# Gauss–Seidel waveform relaxation of two coupled RC nodes: limits and scaling

## Problem

Two logic stages are joined by a pass transistor, modelled as a conductance $G_c$. Node $j$ has a capacitance $C_j$ and a conductance $G_j$ to ground and receives a prescribed current $i_j(t)$. All elements are constant and positive:

$$C_1\dot v_1+(G_1+G_c)v_1=G_cv_2+i_1,\qquad C_2\dot v_2+(G_2+G_c)v_2=G_cv_1+i_2 .$$

Sweep $k$ integrates node 1 over $0\le t\le T$ using the node-2 waveform of sweep $k-1$, then node 2 using the new node-1 waveform. Each integration starts from the true initial voltage and is taken to be free of discretisation error. Find the convergence factor, its limits and its crossovers, and evaluate them for $1/G_c$ = 10 kΩ.

## 1. Convergence factor

Subtracting the true solution removes the sources and initial values. The Laplace transforms of the errors $e_j^{(k)}$ obey

$$(G_1+G_c+sC_1)E_1^{(k)}=G_cE_2^{(k-1)},\qquad (G_2+G_c+sC_2)E_2^{(k)}=G_cE_1^{(k)} .$$

Hence $E_2^{(k)}=K(s)E_2^{(k-1)}$, with

$$K(s)=\frac{\rho}{(1+s\tau_1)(1+s\tau_2)},\qquad \tau_j=\frac{C_j}{G_j+G_c},\qquad \boxed{\rho=\frac{G_c^2}{(G_1+G_c)(G_2+G_c)}<1}$$

In time, each sweep convolves the error with

$$h(t)=\Omega^2\int_0^t e^{-u/\tau_1}e^{-(t-u)/\tau_2}\,du,\qquad \Omega^2=\frac{G_c^2}{C_1C_2}=\frac{\rho}{\tau_1\tau_2}.$$

Measure the error by the supremum of $|e_2|$ over the window, and let the initial error be bounded. Since $h\ge0$, the worst-case ratio of final to initial error after $k$ sweeps is

$$A_k(T)=\int_0^T h_k(t)\,dt,$$

where $h_k$ is the $k$-fold convolution of $h$. A constant initial error attains it. On an unlimited interval $A_k=K(0)^k=\rho^k$, so **the factor per sweep is $\rho$**. Reduction to a fraction $\varepsilon$ requires $k\ge N=\ln(1/\varepsilon)/\ln(1/\rho)$.

## 2. Dimensional analysis

The six quantities $G_1,G_2,G_c,C_1,C_2,T$ involve two independent dimensions, conductance and time. They form four groups: $g_1=G_1/G_c$, $g_2=G_2/G_c$, $\tau_1/\tau_2$ and $T/(\tau_1+\tau_2)$. The factor

$$\rho=\frac1{(1+g_1)(1+g_2)}$$

contains no capacitance. Multiplying all conductances by $\lambda$ preserves $\rho$ and divides both time constants by $\lambda$. Multiplying both capacitances by $\lambda$ is equivalent to dividing $T$ by $\lambda$.

## 3. Conductance regimes

Because $\rho$ is symmetric in $g_1$ and $g_2$, take $G_1\ge G_2$. Expanding each factor as a geometric series gives:

| Coupling | Condition | Expansion of $\rho$ |
|---|---|---|
| Weak | $G_c\ll G_2$ | $\frac1{g_1g_2}\left(1-\frac1{g_1}-\frac1{g_2}+\dots\right)$ |
| Intermediate | $G_2\ll G_c\ll G_1$ | $\frac1{g_1}\left(1-\frac1{g_1}-g_2+\dots\right)$ |
| Strong | $G_c\gg G_1$ | $1-(g_1+g_2)+g_1^2+g_1g_2+g_2^2+\dots$ |

The leading terms of neighbouring regimes meet at the crossovers $G_c=G_2$ and $G_c=G_1$. The logarithmic slope

$$\frac{d\ln\rho}{d\ln G_c}=\frac{G_1}{G_1+G_c}+\frac{G_2}{G_2+G_c}$$

falls from 2 to 0 and equals 1 at $G_c=\sqrt{G_1G_2}$.

Joining the leading terms $1/(g_1g_2)$, $1/g_1$ and 1 at the crossovers gives a broken line of logarithmic slopes 2, 1 and 0, plotted with the exact $\rho$ against $G_c/G_1$ for assumed resistances $1/G_1$ = 1 kΩ and $1/G_2$ = 200 kΩ. The exact factor stays below this line and departs from it most at the two crossovers, where it is about half the leading term.

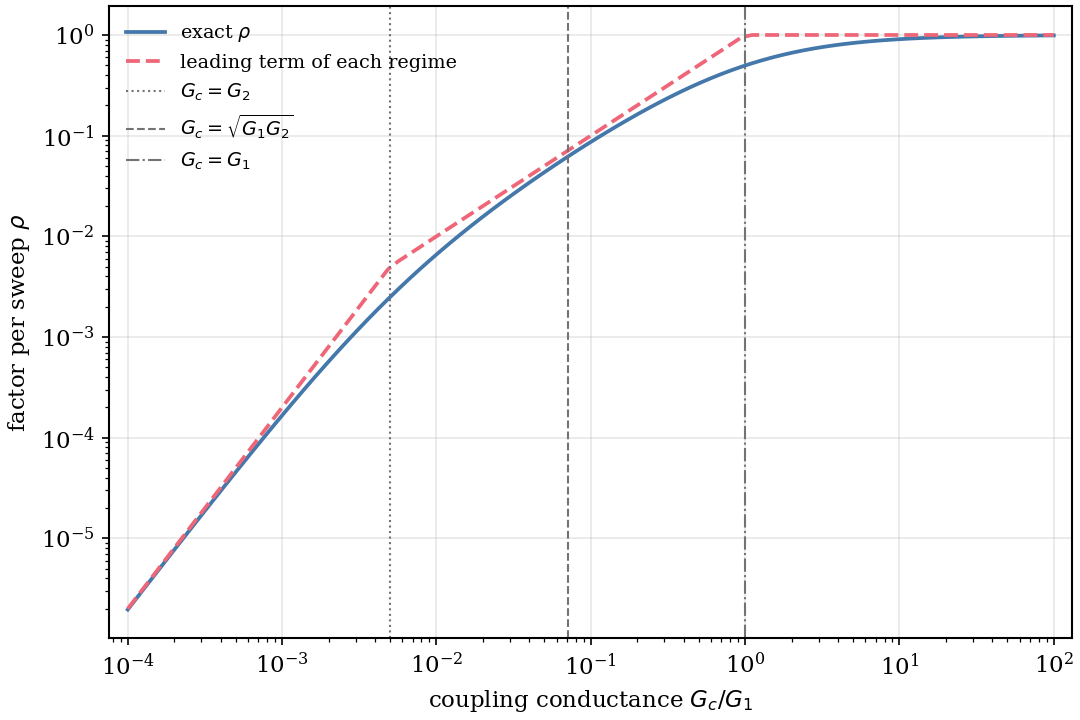

For strong coupling, $\ln(1/\rho)=g_1+g_2-\tfrac12(g_1^2+g_2^2)+\dots$, so

$$N\simeq\ln\frac1\varepsilon\left[\frac{G_c}{G_1+G_2}+\frac{G_1^2+G_2^2}{2(G_1+G_2)^2}\right].$$

The sweep count thus grows linearly with $G_c$.

## 4. Frequency regimes

An error component of angular frequency $\omega$ is reduced per sweep by

$$|K(i\omega)|=\frac{\rho}{\sqrt{(1+\omega^2\tau_1^2)(1+\omega^2\tau_2^2)}} .$$

This decreases monotonically with $\omega$, so **the constant component converges most slowly**. With $\tau_a$ the larger and $\tau_b$ the smaller time constant, binomial expansion gives

$$|K|\simeq\begin{cases}\rho\left[1-\tfrac12\omega^2(\tau_a^2+\tau_b^2)\right], & \omega\ll1/\tau_a,\\[4pt] \dfrac{\rho}{\omega\tau_a}\left[1-\dfrac1{2\omega^2\tau_a^2}-\dfrac{\omega^2\tau_b^2}{2}\right], & 1/\tau_a\ll\omega\ll1/\tau_b,\\[8pt] \dfrac{\Omega^2}{\omega^2}\left[1-\dfrac{\tau_a^{-2}+\tau_b^{-2}}{2\omega^2}\right], & \omega\gg1/\tau_b .\end{cases}$$

The crossovers are $\omega=1/\tau_a$ and $\omega=1/\tau_b$; the middle band requires $\tau_a\gg\tau_b$.

## 5. Window regimes

**Short window, $T\ll\tau_b$.** The transform of $A_k$ is $K^k/s$. Expanding it at large $s$ and inverting term by term gives

$$A_k=\frac{(\Omega T)^{2k}}{(2k)!}\left[1-\frac{kT}{2k+1}\left(\frac1{\tau_1}+\frac1{\tau_2}\right)+\dots\right].$$

Since $h\le\Omega^2t$, the prefactor bounds $A_k$ for every $T$. On a finite window, convergence is therefore ultimately faster than any geometric sequence.

**Long window.** For $\tau_1=\tau_2=\tau$, $h_k=\rho^kt^{2k-1}e^{-t/\tau}/[\tau^{2k}(2k-1)!]$. With $x=T/\tau$, integration gives

$$A_k=\rho^k\left[1-e^{-x}\sum_{n=0}^{2k-1}\frac{x^n}{n!}\right].$$

For $x\gg2k$ the leading relative correction to $\rho^k$ is $-e^{-x}x^{2k-1}/(2k-1)!$.

**Crossover.** For general time constants, $h_k/\rho^k$ is a convolution of $2k$ normalised exponential densities. Its mean is $k(\tau_1+\tau_2)$ and its variance is $k(\tau_1^2+\tau_2^2)$. By Chebyshev's inequality, $A_k\simeq\rho^k$ when $T$ lies many standard deviations above the mean, and $A_k\ll\rho^k$ when it lies many below. The crossover is at

$$k^*=\frac{T}{\tau_1+\tau_2}.$$

## 6. Numbers for the model

Take $1/G_c$ = 10 kΩ and $\varepsilon$ = 0.001. Assume a resistance to ground of 1 kΩ for a strongly driven node and 200 kΩ for a weakly held one. On an unlimited interval:

| Nodes | Coupling | $\rho$ | Expansion of part 3 | Sweeps |
|---|---|---|---|---|
| Both driven | Weak | 0.00826 | 0.00800 | 2 |
| One driven, one held | Intermediate | 0.0866 | 0.0850 | 3 |
| Both held | Strong | 0.9070 | 0.9075 | 71 |

In the mixed case the logarithmic slope equals 1 at a pass resistance of 14.1 kΩ. With both nodes held, $N$ = 70.79, and the strong-coupling expansion gives 70.80.

For the held pair, assume $C_1=C_2$ = 2 fF. Then $\tau$ = 19.0 ps, and the frequency crossover is $1/(2\pi\tau)$ = 8.36 GHz. A window of 100 ps has $k^*$ = 2.62. The finite sum of part 5 first falls below $\varepsilon$ at sweep 7, where $A_k$ = 5.56 × 10⁻⁴. This window therefore needs 7 sweeps in the worst case, against 71 on the unlimited interval.